# Appendix: Double moment matching of symmetric Krylov thermal models

## 1. Statement and conventions

Consider a power module whose temperature field has been discretised into $n$ nodes. The vector $T(t)$ holds the node temperature rises above a coolant of fixed temperature, $p(t)\in\mathbb R^m$ holds the powers dissipated in the $m$ switches, and $y(t)$ holds the temperature rises at the nodes where these powers enter. With coefficients independent of temperature and time,

$$C\dot T+GT=Bp,\qquad y=B^{\mathsf T}T. \tag{1}$$

The capacity matrix $C$ and the conductance matrix $G$ are real, symmetric and positive definite. The same matrix $B$ distributes the powers and collects the temperatures. For zero initial rise, the Laplace transform gives $\hat y=Z\hat p$ with the thermal impedance matrix

$$Z(s)=B^{\mathsf T}(G+sC)^{-1}B. \tag{2}$$

Choose a real expansion point $s_0\ge 0$ and define

$$K=G+s_0C,\qquad A=K^{-1}C,\qquad X_j=A^jK^{-1}B . \tag{3}$$

$K$ is symmetric positive definite. With $\sigma=s-s_0$ one has $G+sC=K(I+\sigma A)$, so that near $\sigma=0$

$$Z(s_0+\sigma)=\sum_{j\ge0}(-\sigma)^jM_j,\qquad M_j=B^{\mathsf T}X_j . \tag{4}$$

The $M_j$ are called moments; the sign $(-1)^j$ is kept outside them. For $s_0=0$, $M_0$ is the static thermal resistance matrix.

Taking $q$ block Krylov steps means forming the space

$$\mathcal K_q=\text{column span of }[X_0,X_1,\dots,X_{q-1}],\qquad q\ge1 . \tag{5}$$

Let the columns of the real matrix $V$ be a basis of $\mathcal K_q$; linearly dependent columns have been removed. The Galerkin model replaces $T$ by $VT_r$ and projects the heat balance onto the same space:

$$C_r\dot T_r+G_rT_r=B_rp,\quad y_r=B_r^{\mathsf T}T_r,\quad C_r=V^{\mathsf T}CV,\quad G_r=V^{\mathsf T}GV,\quad B_r=V^{\mathsf T}B . \tag{6}$$

Its impedance $Z_r(s)=B_r^{\mathsf T}(G_r+sC_r)^{-1}B_r$ has moments $M_j^r$ about $s_0$. A change of basis $V\to VS$ with invertible $S$ leaves $Z_r$ unchanged, because the factors $S$ cancel.

**Result.** The reduced model satisfies

$$M_j^r=M_j,\qquad j=0,1,\dots,2q-1, \tag{7}$$

and it is asymptotically stable and passive.

Passivity means that, from zero initial state and for every real square-integrable $p$ on $[0,\tau]$,

$$\int_0^\tau p^{\mathsf T}y_r\,dt\ge0 . \tag{8}$$

This is an input–output property: $p^{\mathsf T}y_r$ has the unit W K and is not a heat flow.

## 2. First derivation: recursion and spectral form

### The Krylov blocks are reproduced

Since $V$ has full column rank, $a^{\mathsf T}C_ra=(Va)^{\mathsf T}C(Va)>0$ for $a\ne0$, and likewise for $G_r$. Hence $C_r$, $G_r$ and $K_r=G_r+s_0C_r=V^{\mathsf T}KV$ are symmetric positive definite. Define the reduced blocks

$$\xi_0=K_r^{-1}B_r,\qquad \xi_{j+1}=K_r^{-1}C_r\xi_j . \tag{9}$$

The claim is

$$X_j=V\xi_j,\qquad j=0,\dots,q-1 . \tag{10}$$

For $j=0$, the columns of $X_0$ lie in $\mathcal K_q$, so $X_0=V\eta$ for some $\eta$. Multiplying $KV\eta=B$ by $V^{\mathsf T}$ gives $K_r\eta=B_r$, hence $\eta=\xi_0$.

Suppose (10) holds for some $j\le q-2$. The columns of $X_{j+1}$ lie in $\mathcal K_q$, so $X_{j+1}=V\eta$. From $KX_{j+1}=CX_j$ follows $KV\eta=CV\xi_j$. Multiplication by $V^{\mathsf T}$ gives $K_r\eta=C_r\xi_j$, hence $\eta=\xi_{j+1}$. This proves (10).

### Each moment is split between two blocks

Symmetry of $C$ and $K$ gives $X_i^{\mathsf T}=B^{\mathsf T}A^iK^{-1}$. Therefore

$$X_i^{\mathsf T}KX_j=M_{i+j},\qquad X_i^{\mathsf T}CX_j=M_{i+j+1}. \tag{11}$$

The same algebra applied to the reduced matrices gives $\xi_i^{\mathsf T}K_r\xi_j=M^r_{i+j}$ and $\xi_i^{\mathsf T}C_r\xi_j=M^r_{i+j+1}$. For $i,j\le q-1$, equation (10) yields

$$M^r_{i+j}=\xi_i^{\mathsf T}V^{\mathsf T}KV\xi_j=X_i^{\mathsf T}KX_j=M_{i+j}, \tag{12}$$

$$M^r_{i+j+1}=\xi_i^{\mathsf T}V^{\mathsf T}CV\xi_j=X_i^{\mathsf T}CX_j=M_{i+j+1}. \tag{13}$$

Equation (12) covers the indices $0$ to $2q-2$. Equation (13) with $i=j=q-1$ adds the index $2q-1$. This is (7).

### The first unmatched moment

The next reduced block obeys $K_r\xi_q=C_r\xi_{q-1}=V^{\mathsf T}CX_{q-1}=V^{\mathsf T}KX_q$. Thus $V^{\mathsf T}K(X_q-V\xi_q)=0$: the residual is orthogonal to $\mathcal K_q$ in the inner product of $K$. Expanding $X_q^{\mathsf T}KX_q$ with this orthogonality gives

$$M_{2q}-M_{2q}^r=(X_q-V\xi_q)^{\mathsf T}K(X_q-V\xi_q)\succeq0, \tag{14}$$

where $\succeq0$ denotes a positive semidefinite matrix. The difference vanishes if and only if every column of $X_q$ lies in $\mathcal K_q$. Otherwise the count $2q$ cannot be raised.

### Stability and passivity from the poles

Because $C_r$ and $G_r$ are symmetric positive definite, there is an invertible real matrix $U=[u_1,u_2,\dots]$ with $U^{\mathsf T}C_rU=I$ and $U^{\mathsf T}G_rU=\operatorname{diag}(\mu_k)$, where $\mu_k>0$. The unforced state is a sum of terms proportional to $e^{-\mu_kt}$, so the reduced model is asymptotically stable. With $b_k=B_r^{\mathsf T}u_k$,

$$Z_r(s)=\sum_k\frac{b_kb_k^{\mathsf T}}{s+\mu_k}. \tag{15}$$

For passivity, extend $p$ by zero outside $[0,\tau]$ and set $\tilde p(\omega)=\int p(t)e^{-i\omega t}dt$. The response is square integrable because its kernel decays exponentially. Parseval's theorem gives an integral of $\tilde p^\dagger Z_r(i\omega)\tilde p$ over frequency. Its value is real, so the real part of the integrand suffices:

$$\int_0^\tau p^{\mathsf T}y_r\,dt=\frac1{2\pi}\int_{-\infty}^{\infty}\sum_k\frac{\mu_k\,|b_k^{\mathsf T}\tilde p(\omega)|^2}{\mu_k^2+\omega^2}\,d\omega\ge0 . \tag{16}$$

This completes the first derivation.

## 3. Second derivation: a variational principle

### The impedance as a maximum

Let $\lambda_1>0$ be the minimum of $v^{\mathsf T}Gv/v^{\mathsf T}Cv$ over nonzero $v$. For real $s>-\lambda_1$ the matrix $K(s)=G+sC$ is positive definite, since $v^{\mathsf T}K(s)v\ge(\lambda_1+s)v^{\mathsf T}Cv$. This open interval contains $s_0$, also when $s_0=0$.

Fix a real power vector $p$ and write $X(s)=K(s)^{-1}B$. Completing the square gives

$$2p^{\mathsf T}B^{\mathsf T}v-v^{\mathsf T}K(s)v=p^{\mathsf T}Z(s)p-\|v-X(s)p\|_s^2,\qquad \|w\|_s^2=w^{\mathsf T}K(s)w . \tag{17}$$

Now restrict $v$ to $\mathcal K_q$ by setting $v=Va$. The left side becomes $2p^{\mathsf T}B_r^{\mathsf T}a-a^{\mathsf T}(G_r+sC_r)a$. Its quadratic form is positive definite, so its maximum over $a$ is $p^{\mathsf T}Z_r(s)p$. Taking the maximum on the right side as well yields

$$p^{\mathsf T}[Z(s)-Z_r(s)]p=\min_{v\in\mathcal K_q}\|v-X(s)p\|_s^2 . \tag{18}$$

### A trial field of order $q$

The truncated expansion $v=\sum_{j=0}^{q-1}(-\sigma)^jX_jp$ lies in $\mathcal K_q$. Since $X(s)=(I+\sigma A)^{-1}X_0$, the finite geometric sum gives

$$X(s)p-v=(-\sigma)^qA^qX(s)p . \tag{19}$$

The matrix $K(s)A=C+\sigma CK^{-1}C$ is symmetric, hence $(A^{\mathsf T})^qK(s)=K(s)A^q$. Together with $X(s)^{\mathsf T}K(s)=B^{\mathsf T}$, insertion of the trial field into (18) gives

$$0\le p^{\mathsf T}[Z(s)-Z_r(s)]p\le\sigma^{2q}\,p^{\mathsf T}B^{\mathsf T}A^{2q}X(s)p . \tag{20}$$

The factor multiplying $\sigma^{2q}$ is bounded near $\sigma=0$. The middle expression is analytic there, so its Taylor coefficients of orders $0$ to $2q-1$ vanish. They equal $(-1)^jp^{\mathsf T}(M_j-M_j^r)p$. As $p$ is arbitrary and $M_j-M_j^r$ is symmetric, each of these matrices vanishes. This proves (7) again: a field error of order $q$ enters the impedance as its square.

### Two-sided bound

Applying the finite geometric sum with $2q$ terms identifies the right side of (20) as the remainder of the Taylor polynomial of $Z$. Consequently, for real $s>-\lambda_1$,

$$\sum_{j=0}^{2q-1}(-\sigma)^jM_j\preceq Z_r(s)\preceq Z(s). \tag{21}$$

Here $P\preceq Q$ means that $Q-P$ is positive semidefinite. Choosing $p$ along one switch shows that each self-impedance of the reduced model obeys the same ordering.

### Stability and passivity from a storage function

Define $S=\tfrac12T_r^{\mathsf T}C_rT_r$. Multiplication of the reduced heat balance by $T_r^{\mathsf T}$ gives

$$\dot S=p^{\mathsf T}y_r-T_r^{\mathsf T}G_rT_r . \tag{22}$$

For $p=0$, the definition of $\lambda_1$ applied to the vector $VT_r$ gives $T_r^{\mathsf T}G_rT_r\ge2\lambda_1S$. Hence $S(t)\le S(0)e^{-2\lambda_1t}$, which proves asymptotic stability. The lowest decay rate of the reduced model is at least $\lambda_1$, the lowest rate of the full model.

For zero initial state, integration of (22) gives

$$\int_0^\tau p^{\mathsf T}y_r\,dt=S(\tau)+\int_0^\tau T_r^{\mathsf T}G_rT_r\,dt\ge0 . \tag{23}$$

This is (8), and the second derivation is complete. With $V=I$, the same argument shows that the full model is stable and passive, so the projection preserves both properties.

## 4. A three-switch module model

Take a model of a silicon carbide power module with three switches in a row. Each switch is represented by a die node, a substrate node and a baseplate node. Heat flows from die to substrate, from substrate to baseplate and from baseplate to coolant. Neighbouring baseplate nodes are also connected. All entries in the following table are assumed parameters of the model, not material data.

| Element, per node or connection | Symbol | Assumed value |
|---|---:|---:|
| Die heat capacity | $c_1$ | 0.02 J/K |
| Substrate heat capacity | $c_2$ | 1 J/K |
| Baseplate heat capacity | $c_3$ | 20 J/K |
| Die–substrate conductance | $g_1$ | 10 W/K |
| Substrate–baseplate conductance | $g_2$ | 5 W/K |
| Baseplate–coolant conductance | $g_3$ | 4 W/K |
| Neighbouring baseplate conductance | $g_4$ | 2 W/K |

Order the nodes by layer: three dies, three substrate nodes, three baseplate nodes. With the Kronecker product $\otimes$ and the $3\times3$ identity $I_3$,

$$C=\operatorname{diag}(c_1,c_2,c_3)\otimes I_3,\qquad B=\begin{pmatrix}1\\0\\0\end{pmatrix}\otimes I_3, \tag{24}$$

$$G=\begin{pmatrix}g_1&-g_1&0\\-g_1&g_1+g_2&-g_2\\0&-g_2&g_2+g_3\end{pmatrix}\otimes I_3+g_4\begin{pmatrix}0&0&0\\0&0&0\\0&0&1\end{pmatrix}\otimes\begin{pmatrix}1&-1&0\\-1&2&-1\\0&-1&1\end{pmatrix}. \tag{25}$$

The quadratic form $T^{\mathsf T}GT$ is the sum of each conductance times the square of the temperature difference across it. It vanishes only for $T=0$, because every node is connected to the coolant. Thus $G$ is positive definite.

Choose $s_0=$ 0.2 s⁻¹ and $q=2$. The nine states are reduced to six, and the result predicts agreement for $j=0,1,2,3$. The table lists the self-moment of switch 1, entry $(1,1)$, and its mutual moment with switch 2, entry $(1,2)$. The unit in row $j$ is K sʲ/W.

| $j$ | Self, full | Self, reduced | Mutual, full | Mutual, reduced |
|---:|---:|---:|---:|---:|
| 0 | 0.38554 | 0.38554 | 0.015856 | 0.015856 |
| 1 | 0.28039 | 0.28039 | 0.070181 | 0.070181 |
| 2 | 0.56064 | 0.56064 | 0.22550 | 0.22550 |
| 3 | 1.2718 | 1.2718 | 0.64634 | 0.64634 |
| 4 | 2.9659 | 2.9567 | 1.7587 | 1.7557 |

The first four rows agree for both entries. In the last row the reduced self-moment is smaller, as (14) requires.

The lowest decay rate is 0.1899 s⁻¹ in the full model and 0.1909 s⁻¹ in the reduced model, in the order derived from the storage function in Section 3.

The bound (21) can be evaluated at $s=0$, away from the expansion point. For the static self-resistance of switch 1, the Taylor polynomial gives 0.474221 K/W, the reduced model 0.483279 K/W and the full model 0.483333 K/W. If switch 1 alone dissipates 100 W, the full model gives a steady die temperature rise of 48.333 K. The reduced model falls short of it by 0.0054 K.

The error of the reduced model stays below that of the Taylor polynomial over the whole range shown. Plotted is the amount by which each falls short of the full self-impedance of switch 1, against the real distance $\sigma=s-s_0$ from the expansion point, for $q=2$ and $s_0=$ 0.2 s⁻¹. For small $\sigma$ both errors grow as $\sigma^4$, the first order beyond the matched moments.

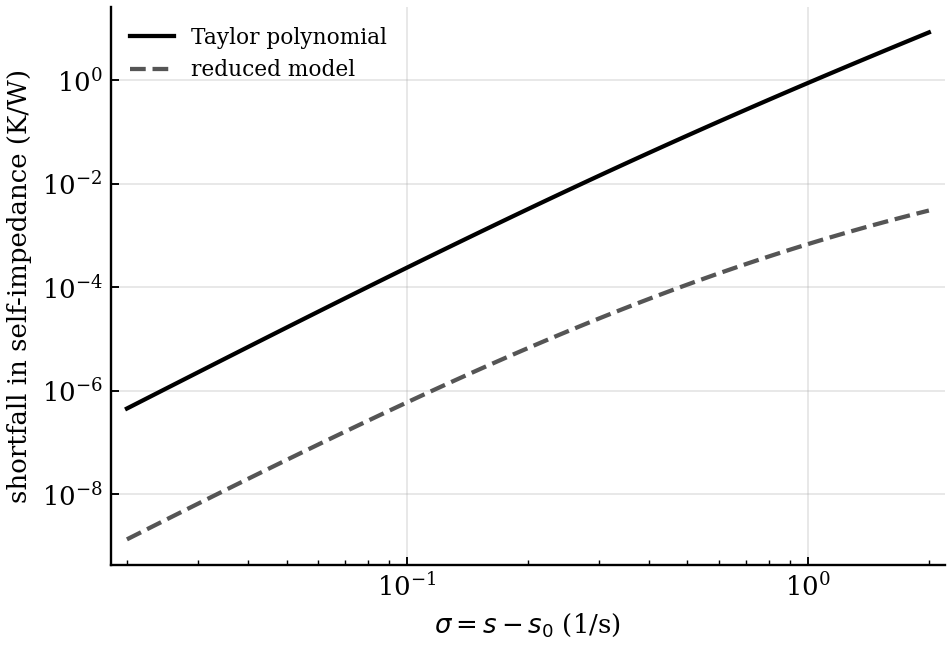

## 5. What each route assumes

Both routes use constant real matrices, symmetric positive definite $C$ and $G$, a real $s_0\ge0$, the complete space $\mathcal K_q$ and exact arithmetic. Both also use equal input and output matrices. The assumptions enter at different places.

**Recursion and spectral form.**

- Equation (10) needs $K$ and $K_r$ to be invertible. Positive definiteness guarantees this for every basis $V$.
- The splitting (11) needs symmetry and the output matrix $B^{\mathsf T}$. With a different output matrix $L^{\mathsf T}$, equation (10) still gives $L^{\mathsf T}X_j=(V^{\mathsf T}L)^{\mathsf T}\xi_j$ for $j<q$, which secures the first $q$ moments.
- Stability uses the simultaneous diagonalisation of $C_r$ and $G_r$. Passivity further uses Parseval's theorem and the decay of the response.

**Variational principle.**

- Equation (18) needs $K(s)$ to be positive definite on an interval around $s_0$, because a maximum is taken at each $s$.
- The passage from (20) to equal moments needs analyticity at $s_0$ and the symmetry of $Z$ and $Z_r$. It does not use the recursion (10).
- Stability and passivity use the storage balance (22). They require neither a pole expansion nor a Fourier transform.

The properties $C_r\succ0$ and $G_r\succ0$ hold for any real $V$ of full column rank. Stability and passivity therefore follow from the Galerkin projection itself, while the $2q$ matched moments follow from the choice of $\mathcal K_q$.